\section*{Frequency--radius law of a magnetic droplet in a CoFeB/MgO free layer}

\subsection*{Model and conventions}

I consider the free layer of a CoFeB/MgO tunnel junction as a flat magnetic film of thickness $t$, unbounded in its plane and magnetised uniformly through its thickness. The unit vector $\mathbf m=\mathbf M/M_s$ has polar angle $\theta$ from the film normal $\hat{\mathbf z}$ and azimuth $\phi$. Far away $\mathbf m=+\hat{\mathbf z}$; inside the droplet $\mathbf m$ is close to $-\hat{\mathbf z}$. The applied field $H$ is counted positive along $+\hat{\mathbf z}$. Damping and spin-transfer torque are both set to zero, so I am looking for a conservative, steadily precessing state.

The MgO interface is given a perpendicular anisotropy energy $K_i$ per area. I keep the local part of the dipolar field, $-M_s m_z\hat{\mathbf z}$, and drop the rest. Apart from a constant, the energy density is then
\begin{equation}
u=A|\nabla\mathbf m|^2+K_{\rm eff}(1-m_z^2)+\mu_0M_sH(1-m_z),
\label{energy}
\end{equation}
\begin{equation}
K_{\rm eff}=\frac{K_i}{t}-\frac{\mu_0M_s^2}{2}
=\frac{\mu_0M_s}{2}(H_k-M_s)>0,\qquad
H_k=\frac{2K_i}{\mu_0M_st}.
\end{equation}

With $\gamma=g\mu_B/\hbar>0$ the equation of motion is $\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B$, where $\mathbf B$ is the effective field. A moment in a field along $+\hat{\mathbf z}$ therefore has $\dot\phi>0$. I define
\begin{equation}
\omega_H=\gamma\mu_0H,\qquad
\omega_K=\gamma\mu_0(H_k-M_s)=\frac{2\gamma K_{\rm eff}}{M_s},\qquad
\Delta=\sqrt{\frac{A}{K_{\rm eff}}},
\end{equation}
and the scaled quantities
\begin{equation}
\rho=\frac r\Delta,\qquad \rho_0=\frac R\Delta,\qquad
w=\frac{\omega-\omega_H}{\omega_K}.
\end{equation}
The radius $R$ is that of the circle on which $m_z=0$. The law I want, for $R\gg\Delta$, is
\begin{equation}
\boxed{\;\omega-\omega_H=\omega_K\,\frac{\Delta}{R}\;}
\label{law}
\end{equation}
or $w=1/\rho_0$.

\subsection*{Route 1: action, energy and magnon number}

\paragraph{The frequency as a derivative.}
I start from the Lagrangian density of a classical magnet,
\begin{equation}
\ell=\frac{M_s}{\gamma}(1-\cos\theta)\,\dot\phi-u.
\label{lagr}
\end{equation}
To check its sign I take a uniform state. Variation of $\theta$ gives $(M_s/\gamma)\sin\theta\,\dot\phi=\partial u/\partial\theta$, hence $\dot\phi=\omega_H+\omega_K\cos\theta$. For $\theta\to0$ this is $\omega_H+\omega_K$, the frequency of uniform small-angle precession about $+\hat{\mathbf z}$.

For the droplet I restrict the motion to a profile $\theta(r;R)$ and one common phase $\phi(t)$. I define the magnon number by
\begin{equation}
\hbar N=\frac{M_s}{\gamma}\int(1-\cos\theta)\,dV .
\label{number}
\end{equation}
Integrating \eqref{lagr} over the film gives
\begin{equation}
L=\hbar N\dot\phi-E(N).
\end{equation}
Variation of $\phi$ yields $\dot N=0$, so the radius stays constant. Variation of $N$ yields
\begin{equation}
\hbar\omega=\hbar\dot\phi=\frac{dE}{dN}.
\label{dEdN}
\end{equation}

\paragraph{The wall profile.}
For a straight wall from $\theta=\pi$ at $x\to-\infty$ to $\theta=0$ at $x\to\infty$, the energy per wall area without the field term is
\begin{align}
\sigma&=\int_{-\infty}^{\infty}\left[A\theta'^2+K_{\rm eff}\sin^2\theta\right]dx\nonumber\\
&=\int_{-\infty}^{\infty}\left(\sqrt A\,\theta'+\sqrt{K_{\rm eff}}\sin\theta\right)^2dx
+2\sqrt{AK_{\rm eff}}\,\bigl[\cos\theta\bigr]_{-\infty}^{\infty}.
\end{align}
The last bracket equals 2. The minimum is reached when the square vanishes, so
\begin{equation}
\sigma=4\sqrt{AK_{\rm eff}},\qquad \theta'=-\frac{\sin\theta}{\Delta}.
\end{equation}
I bend this wall into a circle and use, for every radius,
\begin{equation}
\cos\theta=\tanh(\rho-\rho_0),\qquad
\sin\theta=\operatorname{sech}(\rho-\rho_0),\qquad
\frac{d\theta}{d\rho}=-\operatorname{sech}(\rho-\rho_0).
\label{profile}
\end{equation}

\paragraph{The integrals.}
By \eqref{number}, the field term of the energy is $\hbar\omega_HN$. The rest follows from
\begin{equation}
E=\hbar\omega_HN+2\pi t\Delta^2K_{\rm eff}\,e(\rho_0),\qquad
\hbar N=\frac{2\pi tM_s\Delta^2}{\gamma}\,n(\rho_0),
\end{equation}
\begin{equation}
e=2\int_0^\infty\rho\,\operatorname{sech}^2(\rho-\rho_0)\,d\rho,\qquad
n=\int_0^\infty\rho\,[1-\tanh(\rho-\rho_0)]\,d\rho .
\end{equation}
Let $\Lambda$ be the integral in $e$, so that $e=2\Lambda$. Integrating by parts with $\tanh(\rho-\rho_0)-1$ as the antiderivative of $\operatorname{sech}^2(\rho-\rho_0)$, I get
\begin{equation}
\Lambda=\int_0^\infty[1-\tanh(\rho-\rho_0)]\,d\rho
=\ln\left(1+e^{2\rho_0}\right).
\end{equation}
Here the $e$ in $e^{2\rho_0}$ is the base of natural logarithms. Differentiating $n$ under the integral sign gives $dn/d\rho_0=\Lambda$ as well. Equation \eqref{dEdN} now reads
\begin{equation}
w=\frac12\,\frac{de/d\rho_0}{dn/d\rho_0}
=\frac{1}{\Lambda}\frac{d\Lambda}{d\rho_0}
=\frac{2}{(1+e^{-2\rho_0})\ln(1+e^{2\rho_0})}.
\label{family}
\end{equation}
The factor $1/2$ comes from $\gamma K_{\rm eff}/M_s=\omega_K/2$. For $\rho_0\to\infty$ the logarithm tends to $2\rho_0$ and the bracket in front of it to 1. Hence $w\to1/\rho_0$, which is \eqref{law}.

\paragraph{The same bookkeeping with a sharp wall.}
At leading order the energy is that of a rim and a disc:
\begin{equation}
E=2\pi Rt\sigma+2\pi R^2t\mu_0M_sH,\qquad
\hbar N=\frac{2\pi R^2tM_s}{\gamma}.
\label{disc}
\end{equation}
The ratio of the radial derivatives is
\begin{equation}
\omega=\omega_H+\frac{\gamma\sigma}{2M_sR}
=\omega_H+\frac{2\gamma\sqrt{AK_{\rm eff}}}{M_sR}
=\omega_H+\omega_K\frac\Delta R .
\end{equation}
The rim energy grows as $\sqrt N$, so the frequency offset falls as $1/\sqrt N$: adding magnons to a large droplet lowers its frequency.

A reversed field supplies a check. For $H<0$ the law gives $\omega=0$ at $R=\Delta\,\omega_K/|\omega_H|=\sigma/(2\mu_0M_s|H|)$. This is the radius at which $dE/dR=0$ in \eqref{disc}, as it must be for a static bubble. Since $d^2E/dR^2<0$ there, the bubble sits at an energy maximum with respect to its radius.

\subsection*{Route 2: torque balance and a solvability condition}

Now I use neither the energy of the droplet nor its magnon number. I solve the equation of motion near the wall.

\paragraph{The radial equation.}
The effective field belonging to \eqref{energy} is
\begin{equation}
\mathbf B=\mu_0(H_k-M_s)\left[\Delta^2\nabla^2\mathbf m+m_z\hat{\mathbf z}\right]+\mu_0H\hat{\mathbf z}.
\end{equation}
Rigid precession means $\partial_t\mathbf m=\omega\hat{\mathbf z}\times\mathbf m$. Comparing this with $\partial_t\mathbf m=\gamma\mathbf B\times\mathbf m$, I find that $\gamma\mathbf B-\omega\hat{\mathbf z}$ must be parallel to $\mathbf m$. Its component along the polar unit vector $\mathbf e_\theta$ vanishes.

For a spatially uniform phase, $\mathbf e_\theta\cdot\nabla^2\mathbf m=\theta''+\theta'/r$, while $\mathbf e_\theta\cdot\hat{\mathbf z}=-\sin\theta$. Therefore
\begin{equation}
\mu_0(H_k-M_s)\left[\Delta^2\left(\theta''+\frac{\theta'}{r}\right)
-\sin\theta\cos\theta\right]-\mu_0H\sin\theta
=-\frac{\omega}{\gamma}\sin\theta .
\end{equation}
In scaled variables, with primes now denoting $d/d\rho$,
\begin{equation}
\theta''+\frac{\theta'}{\rho}-\sin\theta\cos\theta+w\sin\theta=0.
\label{radial}
\end{equation}

\paragraph{Expansion about the wall.}
I put $\rho=\rho_0+x$ and $\varepsilon=1/\rho_0$, so that
\begin{equation}
\frac1\rho=\varepsilon-\varepsilon^2x+\varepsilon^3x^2-\dots
\end{equation}
I seek
\begin{equation}
\theta=\theta_0+\varepsilon\theta_1+\varepsilon^2\theta_2+\varepsilon^3\theta_3+\dots,\qquad
w=w_0+\varepsilon w_1+\varepsilon^2w_2+\varepsilon^3w_3+\dots
\end{equation}
The definition of $R$ requires $\theta_0(0)=\pi/2$ and $\theta_k(0)=0$ for $k\ge1$. The centre of the droplet is moved to $x\to-\infty$. At the true centre the zeroth profile found below differs from $\pi$ by less than $2\exp(-\rho_0)$, which is smaller than any power of $\varepsilon$ as $\varepsilon\to0$.

At order zero, $\theta_0''=\sin\theta_0\cos\theta_0-w_0\sin\theta_0$. I multiply by $\theta_0'$ and integrate from $-\infty$, where $\theta_0=\pi$, to $\infty$, where $\theta_0=0$. The left side gives 0 and the right side $2w_0$. Thus $w_0=0$, and the solution through $\pi/2$ is
\begin{equation}
\theta_0=2\arctan e^{-x},\qquad \theta_0'=-\sin\theta_0,\qquad
\sin\theta_0=\operatorname{sech}x .
\end{equation}

At order one I need the linear operator
\begin{equation}
\mathcal L=\frac{d^2}{dx^2}-\cos2\theta_0 .
\end{equation}
Differentiating the order-zero equation shows that $\mathcal L\theta_0'=0$, hence $\mathcal L\sin\theta_0=0$. Equation \eqref{radial} gives
\begin{equation}
\mathcal L\theta_1=-\theta_0'-w_1\sin\theta_0=(1-w_1)\sin\theta_0 .
\end{equation}
I multiply by $\sin\theta_0$ and integrate. Since $\mathcal L$ is self-adjoint on functions that decay at both ends, the left side is zero. With $\int\operatorname{sech}^2x\,dx=2$ this leaves
\begin{equation}
0=2(1-w_1),\qquad w_1=1 .
\end{equation}
So $w=\varepsilon=1/\rho_0$ to leading order, which is \eqref{law} again.

\paragraph{What the balance says.}
On the circle $\theta=\pi/2$ the anisotropy field vanishes because $m_z=0$, and $\theta_0''=0$. Apart from an exchange component antiparallel to $\mathbf m$, which exerts no torque, what remains beside the applied field is the curvature part of the exchange field. It points along $+\hat{\mathbf z}$ and has the size $\mu_0(H_k-M_s)\Delta/R$. Multiplied by $\gamma$, it is $\omega_K\Delta/R$. The spins on the rim precess about the applied field plus this curvature field.

\paragraph{The next two orders.}
With $w_1=1$ the source of $\theta_1$ vanishes. The decaying solution is a multiple of $\sin\theta_0$, and $\theta_1(0)=0$ sets it to zero. At order two,
\begin{equation}
\mathcal L\theta_2=-(x+w_2)\sin\theta_0 .
\end{equation}
Projection on $\sin\theta_0$ gives $w_2=0$, because $x\operatorname{sech}^2x$ is odd. At order three,
\begin{equation}
\mathcal L\theta_3=(x^2-w_3)\sin\theta_0-\theta_2'-\cos\theta_0\,\theta_2 .
\end{equation}
Projecting and integrating the $\theta_2'$ term by parts, I obtain
\begin{equation}
\frac{\pi^2}{6}-2w_3=2\int_{-\infty}^{\infty}\sin\theta_0\cos\theta_0\,\theta_2\,dx .
\end{equation}
Here I used $\int x^2\operatorname{sech}^2x\,dx=\pi^2/6$. The identity $\mathcal L(x\theta_0')=2\theta_0''=2\sin\theta_0\cos\theta_0$ lets me shift $\mathcal L$ onto $\theta_2$:
\begin{equation}
\int\sin\theta_0\cos\theta_0\,\theta_2\,dx
=\frac12\int x\theta_0'\,\mathcal L\theta_2\,dx
=\frac12\int x^2\operatorname{sech}^2x\,dx=\frac{\pi^2}{12}.
\end{equation}
Hence $w_3=0$. Within this expansion, a correction to $w=\Delta/R$ can enter at order $(\Delta/R)^4$ at the earliest.

\paragraph{The frequency window.}
Equation \eqref{radial} also bounds $\omega$ without the thin-wall limit. I multiply it by $\rho^2\theta'$ and integrate over all $\rho$. The first two terms combine into the total derivative of $\rho^2\theta'^2/2$, which contributes nothing for a smooth, localised droplet. Integrating the other terms by parts gives
\begin{equation}
w=\frac{\int_0^\infty\rho\,(1-\cos\theta)(1+\cos\theta)\,d\rho}
{2\int_0^\infty\rho\,(1-\cos\theta)\,d\rho}.
\label{window}
\end{equation}
This is half the average of $1+\cos\theta$ with the non-negative weight $\rho(1-\cos\theta)$. Where the weight is positive, $1+\cos\theta$ lies below 2, and it is positive except where $\theta=\pi$. For a continuous localised profile the average therefore lies strictly between 0 and 2:
\begin{equation}
\omega_H<\omega<\omega_H+\omega_K .
\end{equation}
The thin-wall law approaches the lower edge as $R\to\infty$.

\subsection*{Numbers for a model free layer}

I assume $\mu_0M_s=$ 1.2 T, $A=$ 1.5 × 10⁻¹¹ J/m, $K_i=$ 0.001 J/m$^2$, $t=$ 1.2 nm and $g=$ 2. The results below belong to this model layer. The applied field is $\mu_0H=$ 0.2 T and the droplet radius is $R=$ 60 nm.

The net anisotropy field is $\mu_0(H_k-M_s)=$ 0.545 T and the wall parameter is $\Delta=$ 7.59 nm, so $\Delta/R=$ 0.127. In ordinary frequencies:
\begin{itemize}
\item lower edge, $\omega_H/2\pi$: 5.60 GHz;
\item upper edge, $(\omega_H+\omega_K)/2\pi$: 20.9 GHz;
\item droplet offset, $(\omega-\omega_H)/2\pi$: 1.93 GHz;
\item droplet frequency, $\omega/2\pi$: 7.53 GHz.
\end{itemize}
The sharp-wall magnon number from \eqref{disc} is 1.40 × 10⁶. At twice the radius the law gives half the offset, 0.966 GHz, and four times the magnon number.

The plot below shows $\omega/2\pi$ against $R$ for this model layer at $\mu_0H=$ 0.2 T, from the law \eqref{law} and from the restricted family \eqref{family}, together with the two edges of the frequency window. At small radii the law lies above the restricted family; as $R$ grows the two curves merge and fall towards the lower edge.

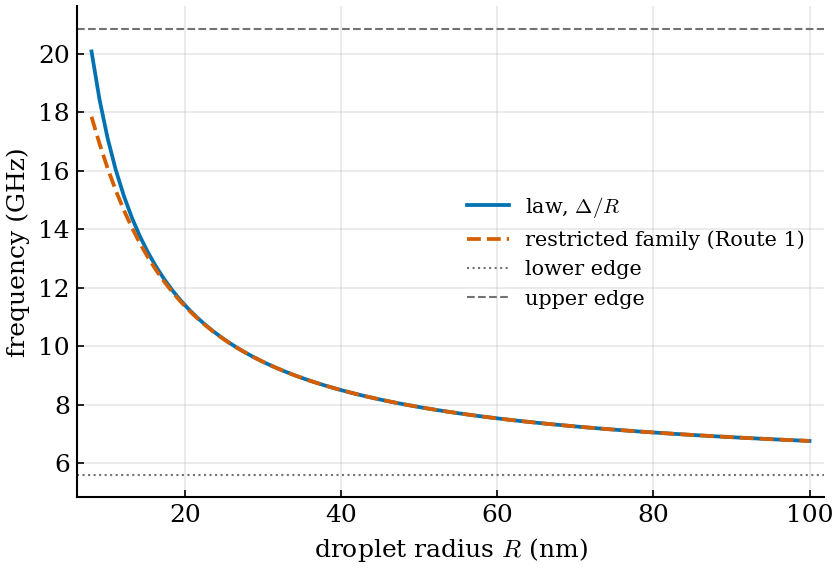

\subsection*{What each route assumes}

\paragraph{Common to both.}
The film is thin and laterally unbounded, with $K_{\rm eff}>0$. Its dipolar field is replaced by the local term. The droplet is circular, has one phase throughout, and feels neither damping nor spin-transfer torque. The law itself requires $R\gg\Delta$.

\paragraph{Route 1.}
I assume the Lagrangian \eqref{lagr} and restrict the motion to two variables, $R$ and $\phi$. The wall keeps its straight-wall profile at every radius. Equation \eqref{family} is therefore the frequency of this restricted family; its large-radius limit is the law.

\paragraph{Route 2.}
I assume the torque equation and a localised, steadily precessing solution that can be expanded in powers of $\Delta/R$ about the rim. The profile is free to change at each order, and the solvability conditions fix the frequency. The window needs no such expansion: it rests on \eqref{radial} and on a smooth profile that decays fast enough for the boundary terms to vanish and the integrals in \eqref{window} to converge.